**Impact energy of a voltage-driven microswitch: the assumption of zero source resistance**

**Statement**

A movable gate of mass m on a linear spring k starts from rest at x = 0 and meets its contact at x = x_c. Its capacitance C(x) rises from C₀ to C_c. With no mechanical loss and a constant voltage V across the gate, the impact energy is

E₀ = V²(C_c − C₀)/2 − k x_c²/2.

The assumption examined here is that the gate voltage stays at V during the motion. A resistance R between the source and the gate removes it. If the gate is initially charged to V, the impact energy to first order in R is

E = E₀ − ΔE, ΔE = R V² ∫ C′(x)² v₀(x) dx, from x = 0 to x_c.

Here C′ = dC/dx, and v₀(x) is the speed at R = 0:

m v₀²/2 = V²[C(x) − C₀]/2 − k x²/2.

The right side must be positive for 0 < x ≤ x_c, so that the switch closes.

**Size in a ruthenium-contact logic relay**

The ruthenium contacts end the travel at x_c; no material constant of ruthenium enters the formulas. The model gate is a parallel plate in vacuum without fringing fields, C(x) = ε₀A/(g − x), driven at V = 1 V. The other parameters are assumed:

- area A = 1000 µm², gap g = 100 nm, travel x_c = 60 nm
- k = 20 N/m, m = 3 × 10⁻¹² kg, R = 10000 Ω

With s = x/g and p = k g²/(V²C₀), the closing condition is p s(1 − s) < 1. Since s(1 − s) ≤ 1/4, p < 4 suffices; here p = 2.26.

The correction becomes

ΔE = (R V³C₀²/g) √(C₀/m) ∫ √[s/(1 − s) − p s²] / (1 − s)⁴ ds, from s = 0 to x_c/g.

| Quantity | Value |
|---|---|
| C₀ | 8.85 × 10⁻¹⁴ F |
| C_c | 2.21 × 10⁻¹³ F |
| E₀ | 3.04 × 10⁻¹⁴ J |
| ΔE | 4.21 × 10⁻¹⁶ J |
| ΔE/E₀ | 1.38 % |

These values belong to the model relay. At fixed V, k, R and geometry, v₀ varies as m^(−1/2), so a fourfold mass halves ΔE and leaves E₀ unchanged.

Does a higher drive voltage make the assumption of zero source resistance better or worse? The plot shows ΔE/E₀ against V, with R, m, k and the geometry held at the values of the model relay. The relative loss has a shallow minimum close to the relay's 1 V and rises on both sides, towards the closing limit as well as towards high voltage.

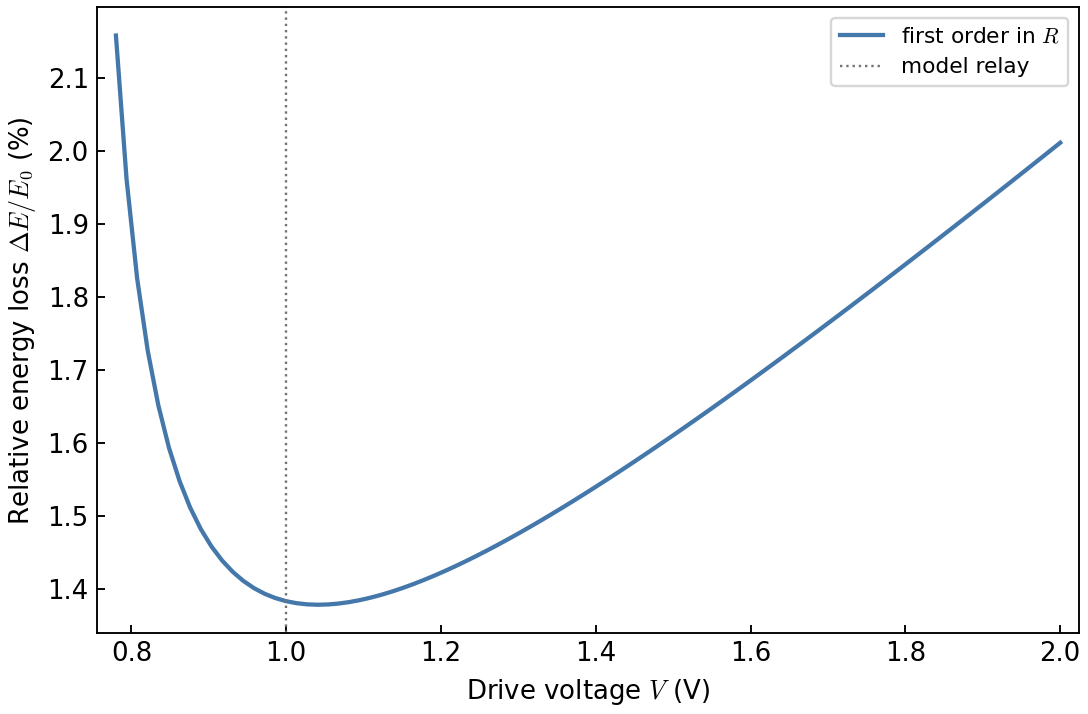

**Proof**

Let u be the gate voltage. The electrostatic force is u²C′/2, so integrating the equation of motion over x gives

E = ∫ (u²/2) C′ dx − k x_c²/2, from x = 0 to x_c.

The assumption enters here: setting u = V makes the integral V²(C_c − C₀)/2, which gives E₀.

With the resistor, the gate charge is Cu and the circuit obeys

u + R d(Cu)/dt = V.

Replacing u by V in the term that already carries R gives, to first order,

u = V − R V C′v₀, u² = V² − 2R V² C′v₀.

At the start v₀ = 0, which agrees with u = V. Inserting u² into the work integral gives E₀ − ΔE. The change of the trajectory does not enter at this order, because the V² term depends on the end points alone.

**Energy balance**

At R = 0 the source supplies V²(C_c − C₀) during the motion, and half of this becomes added field energy. With R, let δ = V − u at contact. To first order, the source work and the added field energy both fall by C_c V δ, so their difference is unchanged. The current is I = V C′v₀ to lowest order, and the Joule heat is

∫ R I² dt = R V² ∫ C′² v₀ dx = ΔE.

The impact energy lost is therefore the heat produced in the resistor.